Question: Iron leaching from thick PFA tubing into hydrochloric acid: where does the exp × erfc law come from?

My perfluoroalkoxy (PFA) tubing has iron spread evenly through its wall, at concentration C0. I fill it with iron-free hydrochloric acid and close it. The acid volume is finite, so the iron that has already come out slows down what follows. I was given

c(t) = (C0/K) [1 − exp(a²t) erfc(a√t)], a = K S √D / V,

and, at first, c = (2 S C0/V) √(Dt/π). Can someone derive this in two independent ways and say what each way assumes?

Answer:

SETTING UP

Let x be the depth into the wall, with x = 0 at the wetted face. C(x,t) is the iron concentration in the wall and c(t) that in the acid, both as amount per volume. S is the wetted area, V the acid volume, D the diffusivity of iron in the wall, and K = C(0,t)/c(t) the partition coefficient. The wall is flat and fills x > 0, and the acid is well mixed. Then

(1) ∂C/∂t = D ∂²C/∂x², with C(x,0) = C0 and C → C0 at great depth
(2) C(0,t) = K c(t), with c(0) = 0
(3) V dc/dt = S D ∂C/∂x at x = 0

The sign in (3) is positive because iron leaves the wall when C rises with depth.

ROUTE 1: LAPLACE TRANSFORM AND CONTOUR INTEGRAL

Write C̄(x,s) and c̄(s) for the transforms ∫₀^∞ e^(−st)(…) dt. Equation (1) becomes

s C̄ − C0 = D d²C̄/dx².

The solution that stays bounded in the depth and obeys (2) is

C̄ = C0/s + (K c̄ − C0/s) exp(−x√(s/D)).

Its slope at x = 0 is √(s/D) (C0/s − K c̄). Equation (3) therefore gives

V s c̄ = S √(Ds) (C0/s − K c̄).

Solve for c̄ and insert a = K S √D / V:

c̄ = (C0/K) · a / [s(√s + a)] = (C0/K) {1/s − 1/[√s(√s + a)]}.

The first term in braces inverts to 1. Call the inverse of the second f(t), so that F(s) = 1/[√s(√s + a)].

Take √s with positive real part and cut the plane along the negative real axis. Then √s + a has no zero, and F has no pole off the cut. Close the inversion path to the left around the cut. The large arcs vanish because F falls as 1/s, and the small circle about s = 0 vanishes because F grows there as 1/√s. What remains comes from the two edges of the cut, where s = −r and √s = ±i√r:

F(lower edge) − F(upper edge) = 2ia / [√r (r + a²)].

Dividing by 2πi and integrating over r with weight e^(−rt), then setting r = q², gives

f(t) = (2a/π) ∫₀^∞ e^(−q²t) / (q² + a²) dq.

To evaluate it, write 1/(q² + a²) = ∫₀^∞ e^(−(q²+a²)p) dp and do the Gaussian integral over q first:

f(t) = (a/√π) ∫₀^∞ e^(−a²p) / √(t + p) dp.

With z = a√(t + p) this becomes

f(t) = e^(a²t) (2/√π) ∫ e^(−z²) dz, from z = a√t to ∞,

which is exp(a²t) erfc(a√t). Hence

c(t) = (C0/K) [1 − exp(a²t) erfc(a√t)].

ROUTE 2: SUPERPOSITION IN TIME, WITHOUT TRANSFORMS

Start from a wall whose face is held at zero concentration. Its profile is C0 erf(x/(2√(Dt))), so the outward flux is C0√(D/(πt)), and the amount released per area up to time t is 2C0√(Dt/π).

Now let the face concentration rise as Cs(t) = K c(t), from Cs(0) = 0. Equation (1) is linear, so each small rise dCs at time τ reduces the released amount by 2 dCs √(D(t − τ)/π). The total released per area is

M(t) = 2C0√(Dt/π) − 2√(D/π) ∫₀^t √(t − τ) dCs(τ).

Integrate by parts. The boundary terms vanish, since √(t − τ) = 0 at τ = t and Cs = 0 at τ = 0:

M(t) = √(D/π) ∫₀^t [C0 − Cs(τ)] / √(t − τ) dτ.

All of this iron is in the acid, so V c = S M. Define u = 1 − K c/C0, the fraction of the driving difference that is left. Then

(4) u = 1 − a A u, where (A u)(t) = (1/√π) ∫₀^t u(τ)/√(t − τ) dτ.

Applying A twice gives an ordinary integral. After exchanging the order of integration, the inner integral is

∫ dτ / √((t − τ)(τ − σ)) from τ = σ to t,

which equals π, as the substitution τ = σ + (t − σ) sin²θ shows. So A(A u) = ∫₀^t u dσ. Also A1 = 2√(t/π).

Apply A to (4) and put the result back into (4):

u = 1 − 2a√(t/π) + a² ∫₀^t u dσ.

Differentiate for t > 0:

du/dt = a²u − a/√(πt), with u(0) = 1.

Multiply by e^(−a²t) and integrate, using z = a√τ:

e^(−a²t) u = 1 − (2/√π) ∫₀^(a√t) e^(−z²) dz = erfc(a√t).

This u also solves (4). Let r = u − 1 + a A u be the amount by which it might fail. The equation for u gives r = a A r, hence r = a² ∫₀^t r dσ. That means dr/dt = a²r with r(0) = 0, so r = 0. Since c = (C0/K)(1 − u), the law of Route 1 follows again.

CHECKING THE WALL AS WELL

The matching wall profile is

C = C0 {1 − exp(ax/√D + a²t) erfc[x/(2√(Dt)) + a√t]}.

Differentiation shows that it satisfies (1). At x = 0 it equals K c(t), and there ∂C/∂t = a√D ∂C/∂x, which is (3) multiplied by K/V. The iron missing from the wall, S ∫₀^∞ (C0 − C) dx, equals V c.

EARLY AND LATE TIMES

Put y = a√t. For small y,

1 − exp(y²) erfc(y) = 2y/√π − y² + terms of order y³.

The first term gives c = (2 S C0/V) √(Dt/π). K has cancelled: to this order the acid acts as a perfect sink. The next term lowers c by the relative amount (√π/2) a√t, so K first enters there.

For large y, exp(y²) erfc(y) is less than 1/(y√π), and c tends to C0/K. This plateau does not depend on S or V, because a wall without a far side never runs out of iron.

The full law follows the early law at small y, then bends away gradually towards the plateau; where the two limits cross, at y = √π/2, it has reached only 0.54 of the plateau value. Plotted is K c/C0 against y = a√t on logarithmic axes, a scaling in which one curve serves for all values of K, S, V, D and C0.

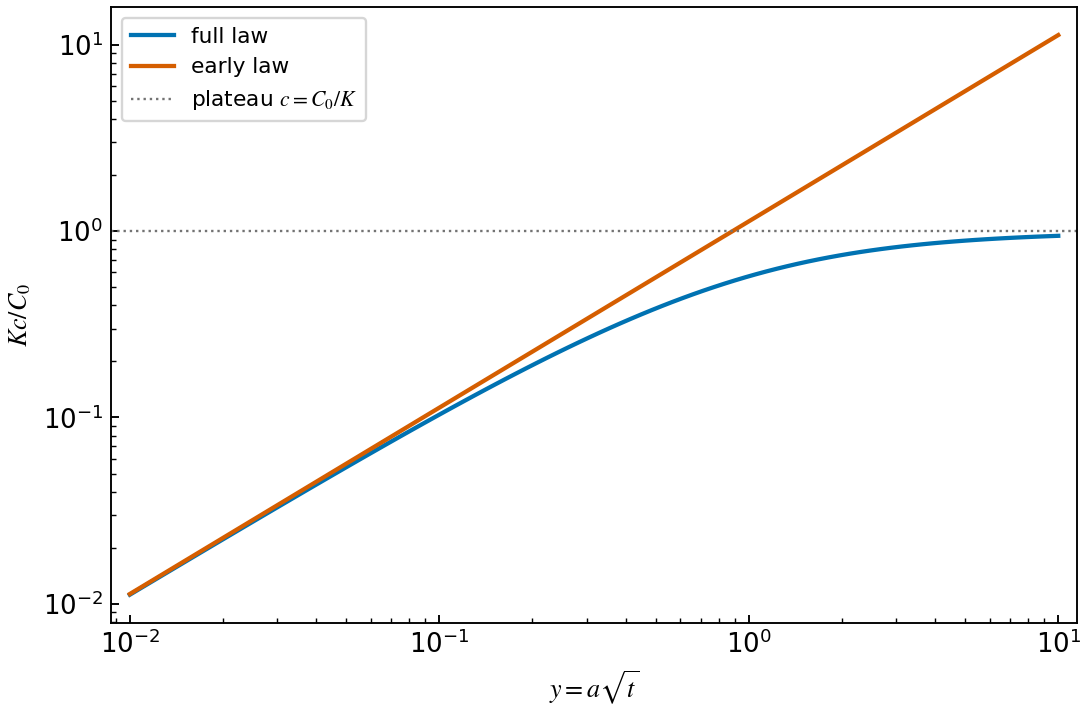

NUMBERS FOR A MODEL TUBE

Take an inner diameter d = 4 mm, a wall 1 mm thick and a contact time of 2.5 × 10⁶ s. For a filled tube S/V = 4/d. The following are assumed model values, not data for PFA: C0 = 2 × 10¹⁴ iron atoms per cm³, D = 10⁻¹⁵ m²/s, and K = 0.1, 1 or 10.

The diffusion length √(Dt) is 0.0500 mm. The early law gives 1.13 × 10¹³ atoms per cm³ for every K. The full law gives:

K = 0.1: a√t = 0.00500, c = 1.12 × 10¹³ atoms per cm³, 0.996 of the early law
K = 1: a√t = 0.0500, c = 1.08 × 10¹³ atoms per cm³, 0.957 of the early law
K = 10: a√t = 0.500, c = 7.69 × 10¹² atoms per cm³, 0.681 of the early law

The more strongly the wall holds iron relative to the acid, the sooner the back pressure of dissolved iron is felt.

The thick-wall premise can be checked from the same model. The face concentration is never below zero, so by the comparison principle for the diffusion equation the depleted fraction at depth x is at most erfc(x/(2√(Dt))). At a depth equal to the wall thickness this bound is 2.09 × 10⁻⁴⁵.

WHAT EACH ROUTE ASSUMES

Both routes share the physical premises:
– D is constant, and C0 is uniform at the start.
– The wall is flat and has no far side.
– Partition at the face is instantaneous and linear, with constant K.
– The acid is well mixed, starts free of iron, keeps its volume, and neither gains nor loses iron elsewhere.

Route 1 further assumes that C and c have Laplace transforms and that the transformed profile is bounded in the depth. Its inversion uses the branch of √s with positive real part.

Route 2 further assumes that the face concentration is continuous, starts at zero and varies smoothly enough to be built from small steps. It takes the response of a wall to one such step as known, and needs neither a transform nor a condition on c at late times.